\section*{Charge-transfer and polarisation parts of the dipole moment}

\paragraph{What is being divided, and with which signs.}
Take $n$ nuclei with charges $Z_A$, clamped at positions $\mathbf R_A$, and an electron number density $\rho(\mathbf r)\ge0$ that integrates to $N$. Atomic units are used: lengths in bohr ($a_0$), charges in $e$, dipole moments in $ea_0$. We require $\int|\mathbf r|\rho\,d^3r$ to be finite, so that every first moment below converges absolutely and may be split into parts. Integrals without limits cover all space. The net charge and the dipole moment about an origin $\mathbf s$ are
\begin{equation}\label{def}
Q=\sum_A Z_A-N,\qquad
\boldsymbol\mu(\mathbf s)=\sum_A Z_A(\mathbf R_A-\mathbf s)-\int(\mathbf r-\mathbf s)\rho\,d^3r .
\end{equation}
The minus sign before the integral is the charge of the electron. With this convention the dipole of two opposite point charges points from the negative to the positive one.

\paragraph{What ``exhaustive'' has to mean.}
A partition gives each atom a weight function with
\begin{equation}\label{unity}
w_A(\mathbf r)\ge0,\qquad \sum_A w_A(\mathbf r)=1 ,
\end{equation}
so that each element of the density is counted once. In a sharp partition $w_A$ is 1 inside a region and 0 outside it; in a smooth partition the atoms overlap. We also require the weights to be attached to the molecule: they may depend on the nuclei and on $\rho$, but not on $\mathbf s$. The population, charge and polarisation moment of atom $A$ are defined by
\begin{equation}\label{atom}
N_A=\int w_A\rho\,d^3r,\qquad q_A=Z_A-N_A,\qquad
\mathbf M_A=-\int w_A(\mathbf r-\mathbf R_A)\rho\,d^3r .
\end{equation}
None of these contains $\mathbf s$. Summing with \eqref{unity} gives $\sum_A N_A=N$, and therefore $\sum_A q_A=Q$.

\paragraph{Where topology enters.}
An ascending gradient path solves $d\mathbf r/d\tau=\nabla\rho$, and the basin of a maximum of $\rho$ is the set of points whose paths end there. A smooth boundary between two basins is itself made of gradient paths, so $\nabla\rho$ has no component along its normal; this is the zero-flux condition. The topological partition takes the basins as its regions. We assume that they fill space up to a set of zero volume and that each holds one nucleus. A basin without a nucleus can be included by treating its maximum as a further centre with $Z_A=0$.

A bond critical point $\mathbf b_{AB}=\mathbf b_{BA}$ is a point where $\nabla\rho$ vanishes, the Hessian of $\rho$ has two negative eigenvalues and one positive eigenvalue, and the two outgoing ascending paths end at the maxima of $A$ and $B$. Such atoms are called bonded, written $B\sim A$. The atoms and their bonds form the molecular graph, which we assume to be connected, with at most one bond for each pair.

\paragraph{The step that produces two parts.}
Insert \eqref{unity} under the integral in \eqref{def}. In the term that belongs to atom $A$, write $\mathbf r-\mathbf s=(\mathbf r-\mathbf R_A)+(\mathbf R_A-\mathbf s)$. The second bracket is constant and leaves the integral:
\begin{equation}
-\int w_A(\mathbf r-\mathbf s)\rho\,d^3r=\mathbf M_A-N_A(\mathbf R_A-\mathbf s).
\end{equation}
The nuclear term $Z_A(\mathbf R_A-\mathbf s)$ carries the same vector as the last term, and the two combine into $q_A(\mathbf R_A-\mathbf s)$. Summing over atoms gives
\begin{equation}\label{split}
\boldsymbol\mu(\mathbf s)=\boldsymbol\mu_{\rm ct}(\mathbf s)+\boldsymbol\mu_{\rm p},\qquad
\boldsymbol\mu_{\rm ct}(\mathbf s)=\sum_A q_A(\mathbf R_A-\mathbf s),\qquad
\boldsymbol\mu_{\rm p}=\sum_A\mathbf M_A .
\end{equation}
These are the charge-transfer and polarisation parts. No series has been truncated: $\mathbf r-\mathbf s$ is linear in $\mathbf r$, so its expansion about a nucleus ends after two terms, and higher atomic moments do not enter. The zero-flux condition was not used, so \eqref{split} holds for every partition that satisfies \eqref{unity}.

\paragraph{What the two names stand for.}
The charge-transfer part is the dipole of point charges $q_A$ placed on the nuclei, and it vanishes if every atom is neutral. For the other part, let $\mathbf c_A=N_A^{-1}\int w_A\mathbf r\rho\,d^3r$ be the centroid of the electrons assigned to $A$, with $N_A>0$. Then
\begin{equation}\label{centroid}
\mathbf M_A=-N_A(\mathbf c_A-\mathbf R_A).
\end{equation}
Thus $\mathbf M_A$ points against the displacement of the electrons from their nucleus, and it vanishes when $w_A\rho$ is symmetric under inversion through that nucleus. The atomic charges reproduce the molecular dipole precisely when the $\mathbf M_A$ add up to zero.

\paragraph{The sum belongs to the density, the parts to the partition.}
Change the weights by $\delta w_A$ at fixed density and fixed nuclei. By \eqref{unity}, $\sum_A\delta w_A=0$, so the population changes $\delta N_A=\int\delta w_A\,\rho\,d^3r$ add up to zero. Since $\delta q_A=-\delta N_A$, the origin drops out of the change in $\boldsymbol\mu_{\rm ct}$. In the change of $\boldsymbol\mu_{\rm p}$ the terms containing $\mathbf r$ cancel, because they are multiplied by $\sum_A\delta w_A$. What remains is
\begin{equation}\label{repart}
\delta\boldsymbol\mu_{\rm ct}=-\sum_A\delta N_A\mathbf R_A,\qquad
\delta\boldsymbol\mu_{\rm p}=+\sum_A\delta N_A\mathbf R_A .
\end{equation}
Moving a boundary therefore trades one part for the other.

\paragraph{Which part feels the origin.}
Move the origin by $\mathbf a$. The $\mathbf M_A$ stay as they are, while each term of $\boldsymbol\mu_{\rm ct}$ changes by $-q_A\mathbf a$. Hence
\begin{equation}\label{shift}
\boldsymbol\mu(\mathbf s+\mathbf a)=\boldsymbol\mu(\mathbf s)-Q\mathbf a ,
\end{equation}
and the whole change lies in the charge-transfer part. For $Q=0$ the total is independent of the origin, but the separate terms $q_A(\mathbf R_A-\mathbf s)$ of charged atoms still depend on it. Equation \eqref{split} therefore does not yet give each atom a contribution of its own. For $Q\ne0$ the total can be given any value, and it vanishes about the centre of charge
\begin{equation}\label{coc}
\mathbf s_*=\mathbf s+\boldsymbol\mu(\mathbf s)/Q .
\end{equation}
By \eqref{shift}, this point is the same whichever $\mathbf s$ is used to find it.

The energy of the fixed charge distribution in a uniform field $\mathbf E$ is free of this dependence. With the potential $V(\mathbf r)=V(\mathbf s)-\mathbf E\cdot(\mathbf r-\mathbf s)$, summing charge times potential gives
\begin{equation}
U=QV(\mathbf s)-\mathbf E\cdot\boldsymbol\mu(\mathbf s).
\end{equation}
A shift by $\mathbf a$ changes the first term by $-Q\,\mathbf E\cdot\mathbf a$ and the second by $+Q\,\mathbf E\cdot\mathbf a$, so $U$ is unchanged.

\paragraph{What a bond charge is.}
To remove the origin from the separate terms, we distribute each atomic charge over the bonds of that atom. Bond charges $q(A|B)$ are defined as solutions of
\begin{equation}\label{bond}
q_A=\sum_{B\sim A}q(A|B),\qquad q(A|B)=-q(B|A).
\end{equation}
A positive $q(A|B)$ is read as electrons passed from $A$ to $B$, counted from neutral atoms. Sum the first equation over $A$. Every bond occurs twice, with opposite signs, so the right side vanishes and $Q=0$ follows. Neutrality is thus a necessary condition for \eqref{bond} to have a solution, whatever the graph.

\paragraph{Why an acyclic graph fixes the bond charges.}
Let $Q=0$, and let the graph be a tree, that is, connected and without rings. Removing the bond between $A$ and $B$ then leaves two pieces, since another route from $A$ to $B$ would have closed a ring. Call the piece that contains $A$ the set $S(A|B)$, and sum the first equation of \eqref{bond} over its atoms. Bonds inside the piece cancel in pairs. The removed bond is the single one that leaves the piece, so
\begin{equation}\label{cut}
q(A|B)=\sum_{C\in S(A|B)}q_C .
\end{equation}
Any solution must have this form, which proves uniqueness.

For existence, take \eqref{cut} as a definition. The sets $S(A|B)$ and $S(B|A)$ together contain each atom once, so $q(A|B)+q(B|A)=Q=0$. The sets $S(B|A)$, with $B$ running over the neighbours of $A$, contain each atom other than $A$ once. Therefore
\begin{equation}
\sum_{B\sim A}q(A|B)=-\sum_{B\sim A}q(B|A)=-(Q-q_A)=q_A ,
\end{equation}
and both conditions are met. A bond charge is the net charge of the whole fragment on one side of the bond. For a terminal atom it equals the atomic charge.

\paragraph{How the origin disappears.}
Substitute \eqref{bond} into $\boldsymbol\mu_{\rm ct}$ and split each vector at the bond critical point:
\begin{equation}
\boldsymbol\mu_{\rm ct}=\sum_A\sum_{B\sim A}q(A|B)(\mathbf R_A-\mathbf b_{AB})
+\sum_A\sum_{B\sim A}q(A|B)(\mathbf b_{AB}-\mathbf s).
\end{equation}
In the second double sum each bond appears twice, with the same vector and opposite charges. That sum vanishes and takes the origin with it. Collecting the two appearances of each bond in the first sum gives
\begin{equation}\label{ctbond}
\boldsymbol\mu_{\rm ct}=\sum_A\sum_{B\sim A}q(A|B)(\mathbf R_A-\mathbf b_{AB})
=\sum_{\langle AB\rangle}q(A|B)(\mathbf R_A-\mathbf R_B),
\end{equation}
where the last sum counts each bond once. The dipole of the neutral molecule is now a sum of atomic contributions,
\begin{equation}\label{muA}
\boldsymbol\mu=\sum_A\boldsymbol\mu_A,\qquad
\boldsymbol\mu_A=\mathbf M_A+\sum_{B\sim A}q(A|B)(\mathbf R_A-\mathbf b_{AB}),
\end{equation}
each built from differences of positions within the molecule.

The vector $\boldsymbol\mu_A$ is itself the dipole of a neutral object. Take the nucleus $A$, its electrons $w_A\rho$, and a point charge $-q(A|B)$ at each of its bond critical points. The charge of this object is zero by \eqref{bond}, and its dipole about $\mathbf R_A$ is \eqref{muA}. By \eqref{shift} it has that dipole about every origin. When the atoms are put together, the added point charges cancel in pairs.

\paragraph{What the bond critical point decides.}
The last form of \eqref{ctbond} does not contain $\mathbf b_{AB}$. Moving that point by $\boldsymbol\epsilon$ changes $\boldsymbol\mu_A$ by $-q(A|B)\boldsymbol\epsilon$ and $\boldsymbol\mu_B$ by the opposite amount. Its role is to divide the bond term between the two atoms. Any point attached to the molecule and shared by the two atoms gives the same total, and it need not lie on the line between the nuclei.

\paragraph{What a ring changes.}
A connected graph with $k$ bonds contains a tree of $n-1$ bonds that reaches all atoms. Give the other $k-n+1$ bonds arbitrary antisymmetric charges and subtract these from the atomic charges at their ends. The remainders still add up to zero, so \eqref{cut} fixes the bond charges on the tree. For a neutral molecule, \eqref{bond} thus has $k-n+1$ free parameters.

To see their effect, number the atoms of a ring cyclically and add a constant $\gamma$ to every $q(i|i+1)$, and hence $-\gamma$ to every $q(i+1|i)$. Each atom gains $\gamma$ on one bond and loses it on another, so no atomic charge changes. From \eqref{muA},
\begin{equation}
\delta\boldsymbol\mu_i=\gamma\,(\mathbf b_{i-1,i}-\mathbf b_{i,i+1}),\qquad
\sum_i\delta\boldsymbol\mu_i=0 .
\end{equation}
Equations \eqref{ctbond} and \eqref{muA} remain true for every solution. The absence of rings is what makes the individual contributions unique without a further convention.

\paragraph{What replaces the bond formula for an ion.}
For $Q\ne0$, no sum of origin-independent terms can equal $\boldsymbol\mu(\mathbf s)$, because that would contradict \eqref{shift}. The net charge has to be set aside first. Choose shares $\lambda_A$, independent of the origin, with $\sum_A\lambda_A=1$, and define
\begin{equation}\label{shares}
\tilde q_A=q_A-\lambda_AQ,\qquad \mathbf R_\lambda=\sum_A\lambda_A\mathbf R_A .
\end{equation}
The reduced charges $\tilde q_A$ add up to zero. On a tree they therefore have unique bond charges $\tilde q(A|B)$, given by \eqref{cut} with $\tilde q_C$ in place of $q_C$. Insert $q_A=\tilde q_A+\lambda_AQ$ in \eqref{split} and apply \eqref{ctbond} to the neutral part:
\begin{equation}\label{ion}
\boldsymbol\mu(\mathbf s)=Q(\mathbf R_\lambda-\mathbf s)+\sum_A\tilde{\boldsymbol\mu}_A,\qquad
\tilde{\boldsymbol\mu}_A=\mathbf M_A+\sum_{B\sim A}\tilde q(A|B)(\mathbf R_A-\mathbf b_{AB}).
\end{equation}
The origin now occurs in a single term. Setting $\mathbf s=\mathbf R_\lambda$ shows that $\sum_A\tilde{\boldsymbol\mu}_A=\boldsymbol\mu(\mathbf R_\lambda)$. The atomic contributions are independent of $\mathbf s$, but they add up to the dipole about the point selected by the shares. With masses $m_A$ placed at the nuclei, the choice $\lambda_A=m_A/\sum_Bm_B$ selects the centre of mass.

\paragraph{An illustration: a model of the hydroxide ion.}
Put O, with $Z_{\rm O}=8$, at $z=0$, and H, with $Z_{\rm H}=1$, at $z=L$. With $N=10$ electrons, $Q=-1$. Take two spherical Gaussian clouds of equal exponent, centred on the nuclei and holding $P_{\rm O}$ and $P_{\rm H}$ electrons:
\begin{equation}
\begin{gathered}
\rho=\phi(x)\phi(y)f(z),\qquad \phi(u)=\sqrt{\alpha/\pi}\,e^{-\alpha u^2},\\
f(z)=P_{\rm O}\,\phi(z)+P_{\rm H}\,\phi(z-L).
\end{gathered}
\end{equation}
The assumed parameters are $L=1.8\,a_0$, $\alpha=2\,a_0^{-2}$ and $P_{\rm H}=0.8$, which leaves $P_{\rm O}=9.2$. All results below are those of this model. By axial symmetry the dipoles lie along $z$, and we quote their $z$ components, positive from O towards H. Each cloud has its centroid on its nucleus, so \eqref{def} gives, for an origin at $z=s$ on the axis,
\begin{equation}\label{direct}
\mu(s)=(Z_{\rm H}-P_{\rm H})L-Qs .
\end{equation}

\paragraph{Why the basin boundary of the model is a plane.}
The transverse components of $\nabla\rho$ point towards the axis, and the sign of $\partial\rho/\partial z$ is that of $f'(z)$, whatever $x$ and $y$ are. Here
\begin{equation}
f'(z)=-2\alpha\left[P_{\rm O}\,z\,\phi(z)-P_{\rm H}(L-z)\phi(z-L)\right],
\end{equation}
which is positive for $z\le0$ and negative for $z\ge L$. Between the nuclei its sign is opposite to that of the logarithm of the ratio of the two terms,
\begin{equation}
h(z)=\ln\frac{P_{\rm O}\,z}{P_{\rm H}(L-z)}-\alpha L(2z-L),\qquad
h'(z)=\frac{L}{z(L-z)}-2\alpha L .
\end{equation}
The function $h$ runs from $-\infty$ to $+\infty$ and turns at $z_\pm=L/2\pm\sqrt{L^2/4-1/(2\alpha)}$. Since $h(z_-)=5.44$ is positive and $h(z_+)=-0.560$ is negative, it has three zeros. The outer two are maxima of the density. The middle one, found numerically at $z_b=1.424\,a_0$, is a minimum along the axis and a maximum across it, so it is the bond critical point. On the whole plane $z=z_b$ we have $\partial\rho/\partial z=0$, and no gradient path crosses it. The O basin is $z<z_b$ and the H basin is $z>z_b$.

\paragraph{The basin integrals.}
Integration over $x$ and $y$ gives 1. For the remaining integral we need
\begin{equation}
T(t)=\int_t^\infty\phi\,du=\tfrac12\,\mathrm{erfc}(\sqrt\alpha\,t),\qquad
\int_t^\infty u\phi\,du=-\int_{-\infty}^t u\phi\,du=\frac{\phi(t)}{2\alpha},
\end{equation}
where the second relation follows from $\phi'=-2\alpha u\phi$. The O cloud has $t_{\rm O}=P_{\rm O}T(z_b)=0.0202$ electrons in the H basin, and the H cloud has $t_{\rm H}=P_{\rm H}T(L-z_b)=0.1810$ electrons in the O basin. Thus $N_{\rm H}=P_{\rm H}-t_{\rm H}+t_{\rm O}$, and
\begin{equation}
q_{\rm H}=Z_{\rm H}-P_{\rm H}+t_{\rm H}-t_{\rm O}=0.361,\qquad
q_{\rm O}=Q-q_{\rm H}=-1.361.
\end{equation}
In each polarisation moment, measure $z$ from the centre of the cloud being integrated. The cloud of the other atom then leaves an extra term, equal in size to $L$ times the number of its electrons in the basin:
\begin{align}
M_{\rm O}&=-\int_{-\infty}^{z_b}zf\,dz=\frac{f(z_b)}{2\alpha}-Lt_{\rm H}=-0.174\,ea_0,\\
M_{\rm H}&=-\int_{z_b}^\infty(z-L)f\,dz=Lt_{\rm O}-\frac{f(z_b)}{2\alpha}=-0.116\,ea_0 .
\end{align}
Both are negative, so by \eqref{centroid} the electron centroid of each basin lies on the positive side of its nucleus. The two parts of the dipole are
\begin{equation}
\mu_{\rm ct}(s)=q_{\rm H}L-Qs,\qquad \mu_{\rm p}=L(t_{\rm O}-t_{\rm H}).
\end{equation}
In their sum $t_{\rm O}$ and $t_{\rm H}$ cancel, and \eqref{direct} is recovered.

\paragraph{The same ion from five origins.}
Positions are in $a_0$ and dipoles in $ea_0$, with $1\,ea_0=2.54$ D; each entry is rounded separately. The centre of mass is taken with masses of 16 amu for O and 1 amu for H.
\begin{center}
\begin{tabular}{lrrrr}
Origin & $s$ & $\mu_{\rm ct}$ & $\mu_{\rm p}$ & $\mu$\\ \hline
Centre of charge & $-0.360$ & $0.289$ & $-0.289$ & $0$\\
O nucleus & $0$ & $0.649$ & $-0.289$ & $0.360$\\
Centre of mass & $0.106$ & $0.755$ & $-0.289$ & $0.466$\\
Bond critical point & $1.424$ & $2.074$ & $-0.289$ & $1.784$\\
H nucleus & $1.800$ & $2.449$ & $-0.289$ & $2.160$
\end{tabular}
\end{center}
The polarisation column is constant, while the charge-transfer column rises by $1\,ea_0$ for each bohr that the origin moves towards H. At the centre of charge, located by \eqref{coc}, the two parts cancel.

\paragraph{The same density with another partition.}
Let each weight be that atom's own Gaussian cloud divided by $\rho$. These weights satisfy \eqref{unity}, and each $w_A\rho$ is spherical about its nucleus. Both polarisation moments then vanish, $q_{\rm H}=0.200$, and the whole dipole is charge transfer. Going from these weights to the basins moves $t_{\rm H}-t_{\rm O}=0.161$ electrons from H to O. By \eqref{repart} this adds $0.289\,ea_0$ to the charge-transfer part and removes as much from the polarisation part. The basin polarisation of this model thus arises from the cut through two spherical clouds.

The trade between the two parts in \eqref{repart} can be followed continuously by replacing the basin boundary with a plane at any position $z_c$. The figure shows $\mu_{\rm ct}$ and $\mu_{\rm p}$ against $z_c$ for the origin $s=0$ and the same density, with $L=1.8\,a_0$, $\alpha=2\,a_0^{-2}$ and $P_{\rm H}=0.8$. Each part changes sign as the plane moves towards H, while their sum stays at $0.360\,ea_0$; the zero-flux condition selects the pair of values at $z_c=z_b$.

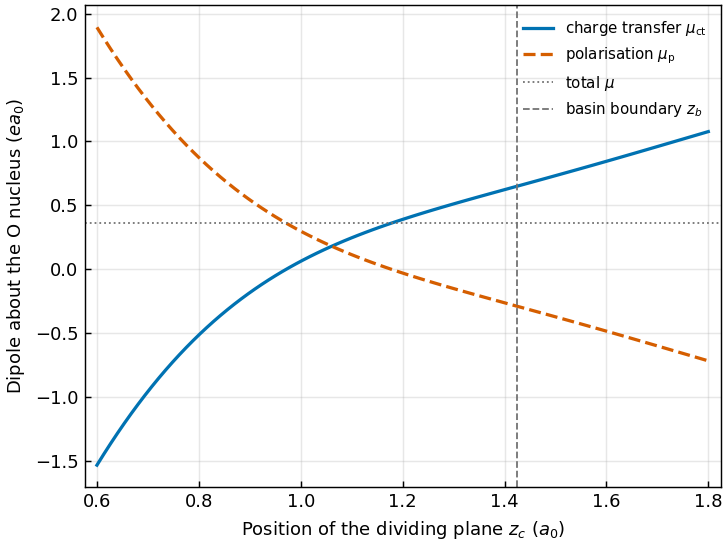

\paragraph{The same ion with three choices of shares.}
Return to the basins. Hydrogen is terminal, so $\tilde q({\rm H|O})=q_{\rm H}-\lambda_{\rm H}Q=-\tilde q({\rm O|H})$, and \eqref{ion} becomes
\begin{equation}
\tilde\mu_{\rm O}=M_{\rm O}+\tilde q({\rm H|O})\,z_b,\qquad
\tilde\mu_{\rm H}=M_{\rm H}+\tilde q({\rm H|O})\,(L-z_b).
\end{equation}
With charges in $e$ and dipoles in $ea_0$:
\begin{center}
\begin{tabular}{lrrrrr}
Net charge assigned & $\lambda_{\rm H}$ & $\tilde q({\rm H|O})$ & $\tilde\mu_{\rm O}$ & $\tilde\mu_{\rm H}$ & Sum\\ \hline
To O & $0$ & $0.361$ & $0.340$ & $0.020$ & $0.360$\\
By mass & $0.0588$ & $0.420$ & $0.424$ & $0.042$ & $0.466$\\
To H & $1$ & $1.361$ & $1.764$ & $0.396$ & $2.160$
\end{tabular}
\end{center}
No entry of this table depends on $s$. The three sums are the dipoles of the model ion about the O nucleus, the centre of mass and the H nucleus, respectively, and adding $Q(\lambda_{\rm H}L-s)$ to any of them restores $\mu(s)$ of \eqref{direct}.